\section*{Fermi level and total vacancy concentration: from charge states to n-type germanium}

The total equilibrium concentration of a native defect depends on doping because its charged states exchange electrons with the bands. The problems below derive this dependence for vacancies and apply it to a model of n-type germanium at 700~$^\circ$C.

\paragraph{Conventions.} The integer $r$ is the charge number of a defect: its charge is $re$ with $e>0$, so a doubly negative vacancy has $r=-2$. $C_r$ is the equilibrium concentration of vacancies in state $r$, and $C^*=\sum_r C_r$ is the total. $n$ and $p$ are the electron and hole concentrations, $n_i$ is their common value in intrinsic material, and $x=n/n_i$. $E_F$ is the Fermi level and $E_i$ its value in intrinsic material. All electron energies share one zero, and all quantities belong to the same temperature $T$ and pressure. $k$ is the Boltzmann constant.

\subsection*{Problem 1. Concentration of one charge state}

A crystal of one element has $N_s$ lattice sites per volume. A vacancy forms when an atom moves from its site to a kink site at the surface. In state $r$ the vacancy has also given $r$ electrons to the bands; for negative $r$ it has taken $|r|$ electrons from them. Let $G_r$ be the free energy of forming one such vacancy at a chosen site in a chosen internal state, with the exchanged electrons counted at energy zero. Let $\theta_r$ be the number of internal states of equal energy. Vacancies do not interact with each other or with dopants, and $G_r$ does not depend on doping. Find $C_r$ at a given $E_F$, and show that in the dilute limit $C_0$ does not depend on doping.

\paragraph{Solution.} The $r$ electrons enter a reservoir with chemical potential $E_F$, which adds $rE_F$ to the cost of the vacancy. The internal states add $-kT\ln\theta_r$. The number of ways to distribute the vacancies over the sites gives the configurational entropy. With Stirling's formula, and with $C_h=N_s-\sum_r C_r$ for the occupied sites, the free energy per volume is
\begin{equation}
\begin{split}
\Phi={}&\sum_r C_r\left(G_r+rE_F-kT\ln\theta_r\right)\\
&-kT\Big(N_s\ln N_s-C_h\ln C_h-\sum_r C_r\ln C_r\Big).
\end{split}
\label{eq:phi}
\end{equation}
One more vacancy in state $r$ removes one occupied site, so $\partial C_h/\partial C_r=-1$. The constants from differentiating the two logarithmic terms cancel, and equilibrium requires
\begin{equation}
\frac{\partial\Phi}{\partial C_r}=G_r+rE_F-kT\ln\theta_r+kT\ln\frac{C_r}{C_h}=0 .
\end{equation}
$\Phi$ is a convex function of the concentrations, so this stationary point is its minimum. Define
\begin{equation}
w_r=\theta_r\exp\left(-\frac{G_r+rE_F}{kT}\right),\qquad W=\sum_r w_r .
\end{equation}
Then $C_r=C_hw_r$. Summing over $r$ gives $N_s=C_h(1+W)$, and therefore
\begin{equation}
C_r=\frac{N_s w_r}{1+W}.
\label{eq:cr}
\end{equation}
In the dilute limit $W\ll1$ the denominator is replaced by 1, which changes each concentration by the factor $1+W$. The neutral state has $r=0$, so $E_F$ drops out of its weight:
\begin{equation}
C_0=N_s\theta_0\exp\left(-\frac{G_0}{kT}\right).
\label{eq:c0}
\end{equation}
Doping enters this problem through $E_F$, so $C_0$ does not depend on it. The ratio of two states follows from Eq.~\eqref{eq:cr} without the dilute limit:
\begin{equation}
\frac{C_r}{C_0}=\frac{\theta_r}{\theta_0}\exp\left(-\frac{G_r-G_0+rE_F}{kT}\right).
\label{eq:ratio}
\end{equation}
For negative $r$ this ratio grows as $E_F$ rises.

\subsection*{Problem 2. From the Fermi level to the donor concentration}

The carriers obey Boltzmann statistics, and doping does not shift the band edges $E_C$ and $E_V$. Express $E_F-E_i$ through $n/n_i$. Then find $n/n_i$ for a net concentration $N$ of ionised donors, leaving the charge of the vacancies out of the balance.

\paragraph{Solution.} With effective densities of states $N_C$ and $N_V$,
\begin{equation}
n=N_C\,e^{-(E_C-E_F)/kT},\qquad p=N_V\,e^{-(E_F-E_V)/kT}.
\end{equation}
In intrinsic material $E_F=E_i$ and $n=n_i$. Dividing the general $n$ by this value cancels $N_C$ and $E_C$:
\begin{equation}
x=\frac{n}{n_i}=\exp\left(\frac{E_F-E_i}{kT}\right).
\label{eq:x}
\end{equation}
In the product $np$ the Fermi level cancels, so $np=n_i^2$ and $p=n_i/x$. Charge neutrality reads $n=p+N$. Divided by $n_i$ it becomes
\begin{equation}
x-\frac1x=\frac{N}{n_i}.
\label{eq:neutral}
\end{equation}
Multiplication by $x$ gives a quadratic equation. The product of its roots is $-1$, so one root is positive:
\begin{equation}
x=\frac{N}{2n_i}+\sqrt{1+\left(\frac{N}{2n_i}\right)^2}.
\label{eq:xn}
\end{equation}
For $N=0$ this gives $x=1$, and for $N\gg n_i$ it gives $x\to N/n_i$. 

\subsection*{Problem 3. The intrinsic ratios}

Define $K_r$ as the value of $C_r/C_0$ in intrinsic material, so that $K_0=1$. Show that $C_r/C_0=K_rx^{-r}$. Then find $K_{-1}$ and $K_{-2}$ for a vacancy with one orbital that takes up to two extra electrons of opposite spin. The first electron enters at the level $E_1=G_{-1}-G_0$ and the second at $E_2=G_{-2}-G_{-1}$. The other electrons of the vacancy form closed shells.

\paragraph{Solution.} Setting $E_F=E_i$ in Eq.~\eqref{eq:ratio} gives
\begin{equation}
K_r=\frac{\theta_r}{\theta_0}\exp\left(-\frac{G_r-G_0+rE_i}{kT}\right).
\label{eq:kr}
\end{equation}
Dividing Eq.~\eqref{eq:ratio} by this expression leaves $\exp[-r(E_F-E_i)/kT]$. By Eq.~\eqref{eq:x} this factor is $x^{-r}$, so
\begin{equation}
C_r=C_0K_rx^{-r}.
\label{eq:law}
\end{equation}
The empty orbital has one state, the singly occupied orbital has two because the spin can point up or down, and the full orbital has one. Hence $\theta_0=1$, $\theta_{-1}=2$ and $\theta_{-2}=1$. The definitions of the levels give $G_{-2}-G_0=E_1+E_2$. Inserted in Eq.~\eqref{eq:kr},
\begin{equation}
\begin{split}
K_{-1}&=2\exp\left(\frac{E_i-E_1}{kT}\right),\\
K_{-2}&=\exp\left(\frac{2E_i-E_1-E_2}{kT}\right).
\end{split}
\label{eq:k12}
\end{equation}
The ratios depend on the levels relative to $E_i$, on the degeneracies and on temperature. They do not contain $N_s$ or $G_0$. A level below $E_i$ raises the share of the charged state.

\subsection*{Problem 4. The total concentration}

Find $C^*(n)/C^*(n_i)$ for any set of charge states. Specialise it to the vacancy of Problem 3, and find its limit for strong n-type doping.

\paragraph{Solution.} Summing Eq.~\eqref{eq:law} over all charge states gives $C^*(n)=C_0\sum_rK_rx^{-r}$. In intrinsic material $x=1$, so $C^*(n_i)=C_0\sum_rK_r$. By Eq.~\eqref{eq:c0} both expressions contain the same $C_0$, which cancels in the quotient:
\begin{equation}
\boxed{\;\frac{C^*(n)}{C^*(n_i)}=\frac{\sum_rK_r\,(n/n_i)^{-r}}{\sum_rK_r}\;}
\label{eq:main}
\end{equation}
The sums include $r=0$. The premises are equilibrium with the surface, dilute defects that do not interact, Boltzmann carriers, and band edges and formation energies that do not depend on doping.

With the states $0$, $-1$ and $-2$, write $S=1+K_{-1}+K_{-2}$. Then
\begin{equation}
R(x)=\frac{C^*(n)}{C^*(n_i)}=\frac{1+K_{-1}x+K_{-2}x^2}{S}.
\label{eq:r}
\end{equation}
The share of vacancies that are doubly negative is
\begin{equation}
f_{-2}(x)=\frac{K_{-2}x^2}{1+K_{-1}x+K_{-2}x^2}.
\label{eq:f}
\end{equation}
For large $x$ the last term of Eq.~\eqref{eq:r} dominates, and
\begin{equation}
\lim_{x\to\infty}\frac{R(x)}{x^2}=\frac{K_{-2}}{S}=f_{-2}(1).
\end{equation}
The total therefore becomes proportional to $n^2$, with a prefactor equal to the doubly negative share in intrinsic material. The concentration $C_{-2}$ itself follows $x^2$ at every $x$, by Eq.~\eqref{eq:law}.

\subsection*{Problem 5. Slope and bounds}

Show that the slope of $\ln C^*$ against $\ln n$ is minus the mean charge number. Use this to enclose $R(x)$ of Eq.~\eqref{eq:r} between two powers of $x$ for $x>1$.

\paragraph{Solution.} Let $s=\ln x$ and $Z(s)=\sum_rK_re^{-rs}$. The share of state $r$ is $f_r=K_re^{-rs}/Z$, and a bar denotes the mean with these shares. Since $C^*=C_0Z$ and $C_0$ is constant,
\begin{equation}
\frac{d\ln C^*}{d\ln n}=\frac{1}{Z}\frac{dZ}{ds}=-\sum_r r f_r=-\bar r .
\label{eq:slope}
\end{equation}
A second differentiation gives
\begin{equation}
\frac{d^2\ln C^*}{d(\ln n)^2}=\frac{Z''}{Z}-\left(\frac{Z'}{Z}\right)^2=\overline{r^2}-\bar r^{\,2}\ge0 ,
\end{equation}
because the right-hand side is the variance of the charge number. Thus $\ln C^*$ is a convex function of $\ln n$ and lies on or above each of its tangents. The tangent at $x=1$ has the slope
\begin{equation}
m=\frac{K_{-1}+2K_{-2}}{S},
\label{eq:m}
\end{equation}
so $\ln R\ge m\ln x$. For the upper bound, $1<x^2$ and $x<x^2$ hold for $x>1$. Replacing all powers in the numerator of Eq.~\eqref{eq:r} by $x^2$ gives $R<x^2$. Together,
\begin{equation}
x^{m}\le R(x)<x^2\qquad (x>1).
\label{eq:bounds}
\end{equation}
The exponent $m$ is the mean number of extra electrons per vacancy in intrinsic material. A slope read from a plot of $\ln C^*$ against $\ln n$ is hence a mean charge, and it need not be an integer.

\subsection*{Problem 6. Which charge state leads}

For the vacancy of Problem 3, find the range of $x$ in which the singly negative state is the most abundant one. Find also the largest share this state can reach.

\paragraph{Solution.} The three concentrations stand in the ratio $1:K_{-1}x:K_{-2}x^2$. The middle one is the largest when $K_{-1}x>1$ and $K_{-1}x>K_{-2}x^2$, which means
\begin{equation}
\frac{1}{K_{-1}}<x<\frac{K_{-1}}{K_{-2}} .
\label{eq:window}
\end{equation}
This window is open if $K_{-1}^2>K_{-2}$. From Eq.~\eqref{eq:k12},
\begin{equation}
\frac{K_{-1}^2}{K_{-2}}=4\exp\left(\frac{E_2-E_1}{kT}\right),
\end{equation}
so the condition is $E_2-E_1>-2kT\ln2$. The singly negative share can be written
\begin{equation}
f_{-1}=\frac{K_{-1}}{K_{-1}+x^{-1}+K_{-2}x}.
\end{equation}
The sum $x^{-1}+K_{-2}x$ has its minimum $2\sqrt{K_{-2}}$ at $x=1/\sqrt{K_{-2}}$. With $2\sqrt{K_{-2}}/K_{-1}=\exp[-(E_2-E_1)/2kT]$ the largest share is
\begin{equation}
f_{-1}^{\max}=\frac{1}{1+\exp[-(E_2-E_1)/2kT]} .
\label{eq:fmax}
\end{equation}
A wider spacing between the two levels stabilises the singly negative state. Above the upper end of an open window the doubly negative state leads.

\subsection*{Problem 7. Doubly negative vacancies in n-type germanium}

Apply the results to a model of n-type germanium at 700~$^\circ$C. The model has these assumed parameters at the process temperature:
\begin{itemize}
\item intrinsic carrier concentration $n_i=$ 5 × 10¹⁸~cm$^{-3}$;
\item vacancy levels with $E_i-E_1=$ 0.15~eV and $E_i-E_2=$ 0.05~eV, in the orbital of Problem 3;
\item neutral vacancy concentration $C_0=$ 10¹³~cm$^{-3}$;
\item site density $N_s=$ 5 × 10²²~cm$^{-3}$.
\end{itemize}
All numerical results below are those of the model.

(a) Find the intrinsic ratios and the leading charge state. (b) Find $R$ and $f_{-2}$ for net donor concentrations of 2 × 10¹⁸, 10¹⁹ and 2 × 10¹⁹~cm$^{-3}$. (c) Check the middle case against the bounds of Problem 5. (d) Find the donor concentration that raises the total by a factor of 10. (e) For the middle case, test the omission of the vacancy charge in Problem 2 and the dilute limit in Problem 1.

\paragraph{Solution.} (a) The temperature is 973.15~K, and $kT=$ 83.9~meV. Equation~\eqref{eq:k12} gives $K_{-1}=$ 12.0 and $K_{-2}=$ 10.9, hence $S=$ 23.8. In intrinsic material the total is $C_0S=$ 2.38 × 10¹⁴~cm$^{-3}$. The upper end of the window in Eq.~\eqref{eq:window} is $x=$ 1.10. It lies above 1, so the singly negative state leads in intrinsic material. By Eq.~\eqref{eq:neutral} the doubly negative state takes over at a net donor concentration of 9.71 × 10¹⁷~cm$^{-3}$. The largest possible singly negative share is 0.645 by Eq.~\eqref{eq:fmax}, reached at $x=$ 0.303, on the p-type side.

(b) Equation~\eqref{eq:xn} turns each $N$ into $x$. Equations~\eqref{eq:r} and \eqref{eq:f} then give the last two columns.

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ (cm$^{-3}$) & $n/n_i$ & $C^*(n)/C^*(n_i)$ & $f_{-2}$\\
\hline
0 & 1 & 1 & 0.456\\
2 × 10¹⁸ & 1.22 & 1.33 & 0.509\\
10¹⁹ & 2.41 & 3.91 & 0.679\\
2 × 10¹⁹ & 4.24 & 10.3 & 0.790\\
\hline
\end{tabular}
\end{center}

In the middle case the total concentration is 9.32 × 10¹⁴~cm$^{-3}$, of which 6.33 × 10¹⁴~cm$^{-3}$ are doubly negative. The neutral concentration remains $C_0$ in every row. The rise of the total comes from the charged states.

(c) The intrinsic slope of Eq.~\eqref{eq:m} is $m=$ 1.41. For the middle case Eq.~\eqref{eq:bounds} gives the lower bound 3.48 and the upper bound 5.83. The value $R=$ 3.91 lies between them. Treating all vacancies as doubly negative would give the upper bound, and so would overstate the rise.

The full ratio $R(x)$ is compared with its bounds $x^m$ and $x^2$ on logarithmic axes, for the model at 700~$^\circ$C with $K_{-1}=$ 12.0 and $K_{-2}=$ 10.9 held fixed. All three curves meet at $x=1$, where $R$ is tangent to the lower bound. With stronger n-type doping $R$ rises above this bound and steepens towards the slope 2 of the upper bound, but stays below it.

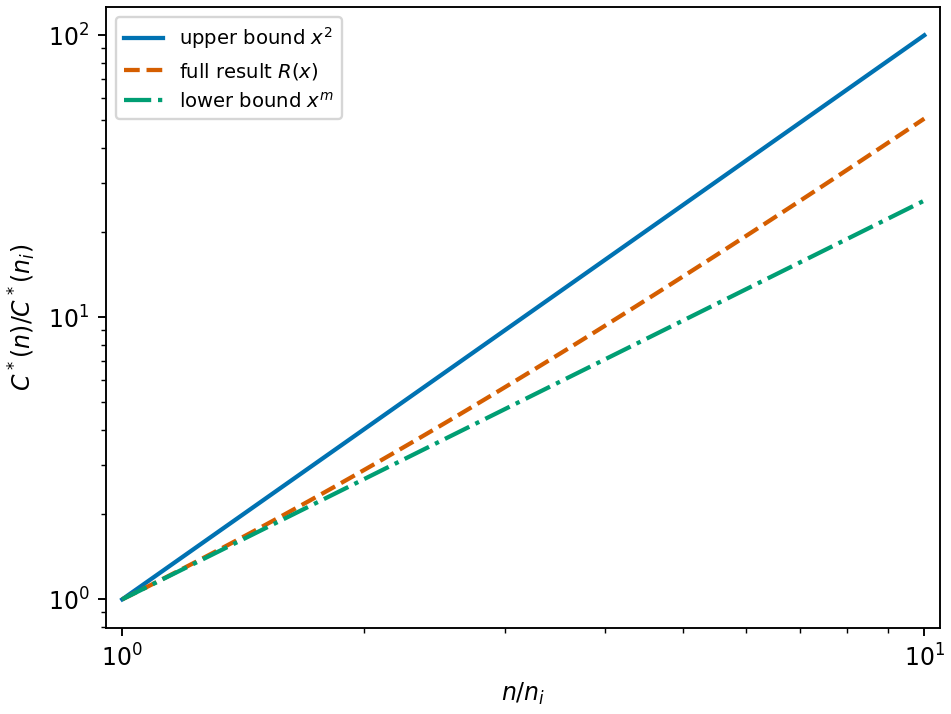

(d) Let $Q$ be the required factor. Setting $R(x)=Q$ in Eq.~\eqref{eq:r} gives $K_{-2}x^2+K_{-1}x+1-QS=0$, whose positive root is
\begin{equation}
x_Q=\frac{-K_{-1}+\sqrt{K_{-1}^2+4K_{-2}(QS-1)}}{2K_{-2}} .
\end{equation}
For $Q=$ 10 this is $x_Q=$ 4.16. Equation~\eqref{eq:neutral} gives the donor concentration $N=n_i(x_Q-1/x_Q)=$ 1.96 × 10¹⁹~cm$^{-3}$.

(e) With the charged vacancies, neutrality reads $n+C_{-1}+2C_{-2}=p+N$. Divided by $n_i$ it becomes
\begin{equation}
\begin{split}
&x_v-\frac{1}{x_v}+q(x_v)=\frac{N}{n_i},\\
&q(x)=\frac{C_0}{n_i}\left(K_{-1}x+2K_{-2}x^2\right),
\end{split}
\end{equation}
where $x_v$ is the corrected value of $n/n_i$. Let $g(x)=x-1/x$. Subtracting this balance from Eq.~\eqref{eq:neutral} gives $g(x)-g(x_v)=q(x_v)>0$. Since $g$ increases with $x$, it follows that $x_v<x$. By the mean value theorem $x-x_v=q(x_v)/g'(\xi)$ with $x_v<\xi<x$. The function $q$ increases and $g'(\xi)=1+\xi^{-2}$ decreases with its argument, so
\begin{equation}
\frac{x-x_v}{x}<\frac{q(x)}{x+1/x}.
\end{equation}
For the middle case the bound is 1.10 × 10⁻⁴, and the numerical solution of the full balance gives a relative shift of 1.10 × 10⁻⁴. The vacancies trap some electrons and lower $n$ by this fraction. The slope of $\ln C^*$ against $\ln n$ is at most 2 here, so the total falls by at most a factor $(x_v/x)^2$.

For the dilute limit, $C_r=C_hw_r$ gives $W=C^*/C_h$, with $C_h=N_s-C^*$. With the total of part (b) this is $W=$ 1.86 × 10⁻⁸, which is the relative change made by replacing $1+W$ with 1. Within the model, both simplifications change the middle row of the table by less than one part in a thousand.